Conventions and the claim

Student: The Hartree–Fock energy is stationary in the orbital coefficients. To differentiate it with respect to a nuclear coordinate, I should therefore differentiate the integrals and leave the coefficients alone. Why should there be a further term containing the overlap matrix?

Lecturer: Because the energy is stationary among orthonormal orbitals. When the basis functions move with the nuclei, unchanged coefficients need not describe orthonormal orbitals any longer.

We use atomic units, with energies in hartree and lengths in bohr, and the nonrelativistic Hamiltonian with clamped point nuclei. The geometry depends on one parameter x. There are K real basis functions χ_μ, which may depend on x. They are linearly independent, so their overlap matrix S is positive definite. H is the matrix of the kinetic energy plus the attraction to the nuclei, V_nn is the nuclear repulsion, and the two-electron integrals are

(μν|λσ) = ∬ χ_μ(r₁) χ_ν(r₁) χ_λ(r₂) χ_σ(r₂) / |r₁ − r₂| d³r₁ d³r₂.

All these quantities are taken to be continuously differentiable in x.

The state is one determinant of n doubly occupied real orbitals. Their coefficient columns c_i form the K × n matrix C, and ᵀ denotes the transpose. Orthonormality and the density matrix P read

CᵀSC = 1,  P = 2CCᵀ.  (1)

It follows that PSP = 2P and Tr PS = 2n. The Slater–Condon rules give the energy

E = Tr PH + ½ Tr PG[P] + V_nn,  (2)

G[P]_μν = Σ_λσ P_λσ [(μν|λσ) − ½ (μλ|νσ)],

and the Fock matrix is defined as F = H + G[P].

Student: Then my proposal is to differentiate the integrals in (2) at fixed P.

Lecturer: Call that quantity D. A superscript x marks the full derivative of an integral, including the change of the basis functions in it, and Gˣ[P] is G[P] built from the differentiated integrals with P unchanged:

D = Tr PHˣ + ½ Tr PGˣ[P] + dV_nn/dx.  (3)

The claim is that for a converged solution

dE/dx = D − Tr WSˣ,  (4)

where the energy-weighted density matrix W satisfies

W = 2 Σ_i ε_i c_i c_iᵀ = ½ PFP,  Tr WS = 2 Σ_i ε_i.  (5)

The sums run over the occupied orbitals, chosen so that CᵀFC is diagonal, and the orbital energies ε_i are its diagonal elements. These are the canonical orbitals. No derivative of C occurs in (4).

Student: But S does not occur in (2). How can it occur in the derivative?

Lecturer: Through P. Let a prime denote the total derivative with respect to x. Differentiating Tr PS = 2n gives Tr P′S = −Tr PSˣ, so P cannot stay fixed when Tr PSˣ differs from zero.

To see how a change of P enters, note that G is linear in its argument and that Tr AG[B] = Tr BG[A] for symmetric matrices A and B. This follows on exchanging the pair μν with the pair λσ and using (μν|λσ) = (λσ|μν) and (μλ|νσ) = (λμ|σν). The two factors of P in (2) thus contribute equally and cancel the ½. At fixed geometry the first-order change is δE = Tr F δP, and along any differentiable family P(x)

E′ = D + Tr FP′.  (6)

First derivation: Lagrange multipliers

Student: Equation (6) contains P′, so it seems I must find out how the orbitals respond before I have a gradient.

Lecturer: We can avoid that with a function that is stationary under unrestricted changes of C. Suppose that C(x) is differentiable and that at each x it makes (2) stationary subject to (1). The constraint is a symmetric n × n matrix equation, so we introduce a symmetric matrix Λ of multipliers and define

L(C, Λ, x) = E(C, x) − 2 Tr Λ(CᵀSC − 1).  (7)

Here E(C, x) means (2) with P = 2CCᵀ, whether or not the columns are orthonormal. The factor 2 is a convention for the scale of Λ.

Student: The multiplier theorem requires independent constraints. Are they?

Lecturer: Take δC = ½ CA with any symmetric A. To first order it changes CᵀSC by A, so each independent element of the constraint can be changed separately, and the theorem applies.

Now vary C freely at fixed x. Then δP = 2(δC Cᵀ + C δCᵀ), and because F is symmetric, δE = 4 Tr δCᵀFC. Because S and Λ are symmetric, the constraint term changes by −4 Tr δCᵀSCΛ. Together,

δL = 4 Tr δCᵀ(FC − SCΛ).

This vanishes for every δC if and only if

FC = SCΛ.  (8)

Multiplying from the left by Cᵀ and using (1) identifies the multipliers:

Λ = CᵀFC.  (9)

Since C(x) and the integrals are differentiable, so is Λ(x).

Student: You have replaced one unknown derivative by two, C′ and Λ′. And I asked for the derivative of E, not of L.

Lecturer: Along the solution the constraint holds at every x, so L and E are the same function of x and have the same derivative. The chain rule gives

dE/dx = ∂L/∂x + 4 Tr C′ᵀ(FC − SCΛ) − 2 Tr Λ′(CᵀSC − 1).

The factor beside C′ vanishes by (8), and the factor beside Λ′ vanishes by (1). What remains is the partial derivative at fixed C and Λ. The energy contributes D to it, and the constraint contributes through S:

dE/dx = D − 2 Tr ΛCᵀSˣC = D − Tr (2CΛCᵀ)Sˣ.

The last step uses the cyclic property of the trace. This is (4), with

W = 2CΛCᵀ.  (10)

Student: That has a full matrix Λ where (5) has orbital energies. If you diagonalise Λ at every x, the eigenvectors may fail to be differentiable where two eigenvalues meet.

Lecturer: We diagonalise after differentiating, at the one geometry of interest. Replace C by CU, with U an orthogonal n × n matrix. Then P and F are unchanged, Λ becomes UᵀΛU, and (10) is unchanged. Choose U to diagonalise the symmetric matrix Λ. Equation (8) turns into the Roothaan equations Fc_i = ε_i Sc_i, and (10) becomes W = 2 Σ_i ε_i c_i c_iᵀ. Degenerate orbital energies cause no difficulty, since U is never differentiated.

For the second form, insert (9) into (10):

W = 2 (CCᵀ) F (CCᵀ) = ½ PFP.

For the trace, use (1):

Tr WS = 2 Tr ΛCᵀSC = 2 Tr Λ = 2 Σ_i ε_i.

That completes (4) and (5).

Second derivation: a trial energy that touches the minimum

Student: C′ dropped out, but you still had to suppose that it exists. Can you obtain the result without that, and without the Roothaan equations?

Lecturer: Yes, from an inequality. Suppose now that for each x near x₀, E(x) is the lowest value of (2) among the closed-shell determinants in the basis at x. Let C₀ be a minimising coefficient matrix at x₀, with density matrix P. A local minimum serves as well, provided E(x) is the lowest value among determinants whose coefficients lie in a fixed neighbourhood of C₀.

At a neighbouring x, attach the old coefficients C₀ to the new basis functions. The overlap matrix of these n orbitals is

M(x) = C₀ᵀS(x)C₀,  with M(x₀) = 1.

It is positive definite, because S is and the columns of C₀ are independent. The columns of C₀M^(−1/2) therefore satisfy (1) at x. They define a trial determinant with density matrix

P̃(x) = 2 C₀ M(x)⁻¹ C₀ᵀ.  (11)

Call its energy Ẽ(x), computed from (2) with the integrals at x.

Student: So you freeze the coefficients after all, which is what I proposed.

Lecturer: I freeze the space spanned by their columns and restore orthonormality within it. The factor M⁻¹ is what your proposal lacked. It is an explicit function of S, so P̃ is differentiable whatever the optimised orbitals do.

Differentiating MM⁻¹ = 1 gives (M⁻¹)′ = −M⁻¹M′M⁻¹, which at x₀ equals −C₀ᵀSˣC₀. Hence, at x₀,

P̃′ = −2 C₀C₀ᵀ Sˣ C₀C₀ᵀ = −½ PSˣP.  (12)

Equation (6) holds for any differentiable family, so it holds for this one. At x₀ the trial density is P and its Fock matrix is F, which gives

Ẽ′(x₀) = D − ½ Tr FPSˣP = D − Tr (½ PFP)Sˣ.  (13)

The matrix ½ PFP has appeared without any multiplier.

Student: But (13) is the slope of the wrong function. Nothing in it used the fact that C₀ is optimal.

Lecturer: Correct: (13) holds for the frozen continuation of any determinant. The minimum enters now. The trial determinant is one of the competitors at x, and at x₀ it is the minimiser. The gap Δ(x) = Ẽ(x) − E(x) therefore obeys

Δ(x) ≥ 0,  Δ(x₀) = 0.

The quotient Δ(x)/(x − x₀) is nonnegative to the right of x₀ and nonpositive to the left. If E is differentiable at x₀, both sides have the same limit, which must be zero. Thus E′(x₀) = Ẽ′(x₀), and (13) is (4) with W = ½ PFP.

Student: You still owe me the orbital energies, and you may not borrow (8).

Lecturer: The matrix C₀ᵀFC₀ is real and symmetric. An orthogonal rotation of the occupied orbitals diagonalises it and leaves P unchanged. With its eigenvalues ε_i and the rotated columns c_i,

½ PFP = 2 C₀ (C₀ᵀFC₀) C₀ᵀ = 2 Σ_i ε_i c_i c_iᵀ.

Finally, PSP = 2P gives

Tr WS = ½ Tr F(PSP) = Tr FP = 2 Tr C₀ᵀFC₀ = 2 Σ_i ε_i.

So (4) and (5) follow again.

Two consistency conditions

Student: Orbital energies depend on the zero of the potential, and a force should not. How can they appear as weights in a gradient?

Lecturer: Add a constant κ to the one-electron potential. Then H becomes H + κS, every determinant gains the energy 2nκ, and the optimal P is unchanged. Your D gains κ Tr PSˣ. But F becomes F + κS, so W gains ½ κPSP = κP, and the overlap term gains −κ Tr PSˣ. The sum (4) is independent of κ, whereas D alone depends on it whenever Tr PSˣ is nonzero.

Student: Then is the overlap term a force with a meaning of its own?

Lecturer: No, its value depends on how the basis is written. Multiply every basis function by exp[k(x − x₀)], with k a constant. The space spanned is the same at every x, so E(x) is the same. At x₀, however, Sˣ gains 2kS, Hˣ gains 2kH, and Gˣ[P], with four basis functions in each integral, gains 4kG[P]. Therefore D gains

2k Tr PH + 2k Tr PG[P] = 2k Tr PF,

while the overlap term gains −2k Tr WS. The two changes cancel because Tr WS = Tr PF = 2 Σ_i ε_i. The trace identity in (5) is thus the condition that makes the gradient indifferent to this rescaling.

If the basis does not depend on x at all, Sˣ and Gˣ vanish and Hˣ is the matrix of the derivative of the nuclear attraction. Then (4) reduces to the Hellmann–Feynman form Tr PHˣ + dV_nn/dx.

The breathing mode of H₃⁺

Student: I want a case in which the orbital really changes shape. If symmetry fixed it, the absence of a response term would prove nothing.

Lecturer: Put three protons at the corners A₁, A₂, A₃ of an equilateral triangle of side R, with two electrons, so n = 1. The breathing coordinate is x = R, and V_nn = 3/R. As a model basis, take normalised Gaussians

φ_j(r) = (2a/π)^(3/4) exp(−a|r − A_j|²)

on the three corners and on the centre A₀, with an assumed common exponent a = 0.5 bohr⁻². Form the two totally symmetric functions

χ₁ = φ₁ + φ₂ + φ₃,  χ₂ = φ₀.

All the numbers that follow belong to this model with K = 2.

Let d_jl be the distance between A_j and A_l, and B_jl their midpoint. Define u(p, d) = erf(√p · d)/d, with the limit u(p, 0) = 2√(p/π). The Gaussian product theorem gives the overlap, one-electron and two-electron integrals over the φ_j:

s_jl = exp(−a d_jl²/2),

h_jl = s_jl [½ a(3 − a d_jl²) − Σ_q u(2a, |B_jl − A_q|)],

[jl|mt] = s_jl s_mt u(a, |B_jl − B_mt|),

where q runs over the three protons. Integrals over χ₁ and χ₂ are sums of these. In particular,

S₁₁ = 3 + 6 exp(−aR²/2),  S₁₂ = 3 exp(−aR²/6),  S₂₂ = 1.

Write the orbital as (χ₁ + yχ₂)/√N, with N = S₁₁ + 2yS₁₂ + y². Symmetry leaves the mixing ratio y free. Equation (2) becomes

E(y, R) = 2(H₁₁ + 2yH₁₂ + y²H₂₂)/N + Q/N² + 3/R,  (14)

Q = (11|11) + 4y(11|12) + y²[2(11|22) + 4(12|12)] + 4y³(12|22) + y⁴(22|22).

Student: And does this model meet your premises?

Lecturer: Denote partial derivatives of (14) by subscripts. At R = 1.5 bohr, the equation E_y = 0 has the root y = 1.2505, where E = -1.157778 hartree and E_yy = 0.00801 hartree. The function (14) is smooth and E_yy is positive, so the implicit function theorem supplies a differentiable branch y(R) of strict local minima. Both derivations apply. Differentiating E_y = 0 along the branch gives

dy/dR = −E_yR/E_yy = −5.95 bohr⁻¹,

so the orbital does change shape.

The occupied orbital energy is ε = -1.212725 hartree. With one occupied orbital, (5) gives W = εP and Tr WS = 2ε = -2.425451 hartree. Differentiating S₁₁ and S₁₂ gives the overlap term in closed form:

−Tr WSˣ = 4εaR [3 exp(−aR²/2) + y exp(−aR²/6)]/N.  (15)

Since ε is negative and y is positive, this term is negative. The contributions to (4), in hartree per bohr, are:

One-electron term, Tr PHˣ: 2.364097
Two-electron term, ½ Tr PGˣ[P]: -0.505868
Nuclear repulsion, −3/R²: -1.333333
Their sum, D: 0.524895
Overlap term, −Tr WSˣ: -0.703440
Gradient, dE/dR: -0.178545

Student: I would compare that with energies alone, optimising y afresh at each geometry.

Lecturer: Minimise (14) at R + δ and R − δ, with δ = 0.0001 bohr, and divide the energy difference by 2δ. The result is -0.178545 hartree per bohr, in agreement with (4). The gradient is negative, so expanding the triangle lowers the energy. Your D is positive and would send the nuclei the other way.

Student: Then the true P′ must be the matrix (12).

Lecturer: It is not. The element P₂₂ changes at the rate −1.34 bohr⁻¹ along the optimised branch, while (12) gives 0.0639 bohr⁻¹. What agrees is the trace with F: both matrices give -0.70344 hartree per bohr. Their difference comes from the change of y, and its contribution to (6) is E_y dy/dR, which vanishes.

The response does enter the next derivative. Along the branch dE/dR = E_R, and differentiating once more gives

d²E/dR² = E_RR + E_yR dy/dR = E_RR − E_yR²/E_yy.

At fixed y, (14) is the trial energy Ẽ. Its curvature is E_RR = 1.45 hartree per bohr², against 1.17 hartree per bohr² for the optimised energy. The two curves share their value and slope, and the trial curvature exceeds the optimised one by E_yR²/E_yy.

The trial energy touches the optimised energy from above at R = 1.5 bohr, as the plot against R shows for a = 0.5 bohr⁻², with y held at 1.2505 in Ẽ and optimised afresh in E. The third curve is your proposal, (2) with P held at its value for that geometry, so that the orbital does not stay normalised. It cuts through the other two with the slope D = 0.525 hartree per bohr, where their common slope is −0.179 hartree per bohr.

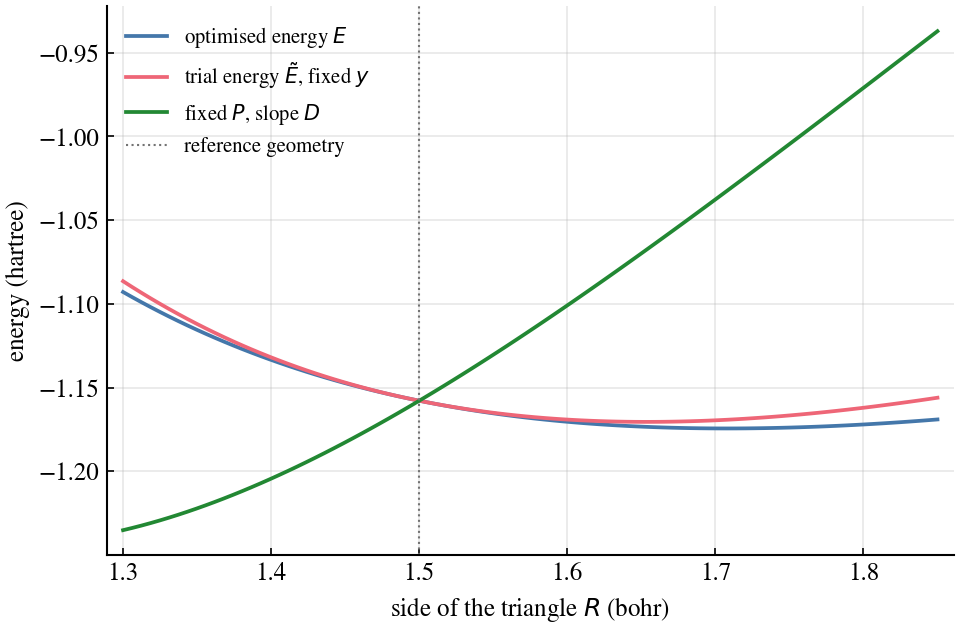

What each route assumes

Student: Since the two routes end at the same formula, are their premises not the same too?

Lecturer: They share some. Both use the closed-shell energy (2), a fixed number of linearly independent real basis functions, and differentiable integrals. In both, Hˣ, Gˣ and Sˣ must contain every dependence of the basis on x, whether through centres, exponents or contraction coefficients. Neither uses completeness of the basis: (4) is the derivative of the energy in the chosen finite basis.

The multiplier route assumes in addition a differentiable branch C(x) on which (8) holds. It uses no inequality. It therefore covers saddle points as well as minima, and it does not require the occupied orbitals to be those of lowest orbital energy.

The touching route assumes in addition that E(x) is a minimum over a set containing the trial determinants, and that E is differentiable at x₀. It requires no derivative of the optimised orbitals, no multipliers and no Roothaan equations. At a saddle point its inequality is not guaranteed, so that case rests on the first route.

Student: What if two branches of minima cross with different slopes? The lowest energy then has a kink.

Lecturer: The first route gives the slope of each differentiable branch separately. In the second, the signs of Δ(x)/(x − x₀) still hold. Where the one-sided derivatives of the lowest energy exist, they give

E′(from the right) ≤ D − Tr WSˣ ≤ E′(from the left),

with D and W evaluated for any of the minimisers at x₀. Equality of the two one-sided derivatives restores (4).

Student: And convergence? The energy tolerates a slightly wrong orbital, so I would expect the gradient to tolerate it equally.

Lecturer: Both routes use convergence, the first in (8) and the second in Δ(x₀) = 0. For an unconverged determinant, (13) shows that D − Tr (½ PFP)Sˣ is the slope of its own frozen continuation. In the model this is E_R at the wrong y. If y is off by η, Taylor expansion about the minimum gives a leading energy error ½ E_yy η² and a leading gradient error E_yR η.

For η = 0.01 the energy is off by 3.98 × 10⁻⁷ hartree and the gradient by 4.76 × 10⁻⁴ hartree per bohr. For η = 0.02 the errors are 1.59 × 10⁻⁶ hartree and 9.52 × 10⁻⁴ hartree per bohr. Doubling the orbital error multiplies the energy error by about four and the gradient error by about two. An orbital error thus enters the energy in second order and the gradient in first order, and it is at convergence that

dE/dx = Tr PHˣ + ½ Tr PGˣ[P] − Tr WSˣ + dV_nn/dx

holds with no orbital response.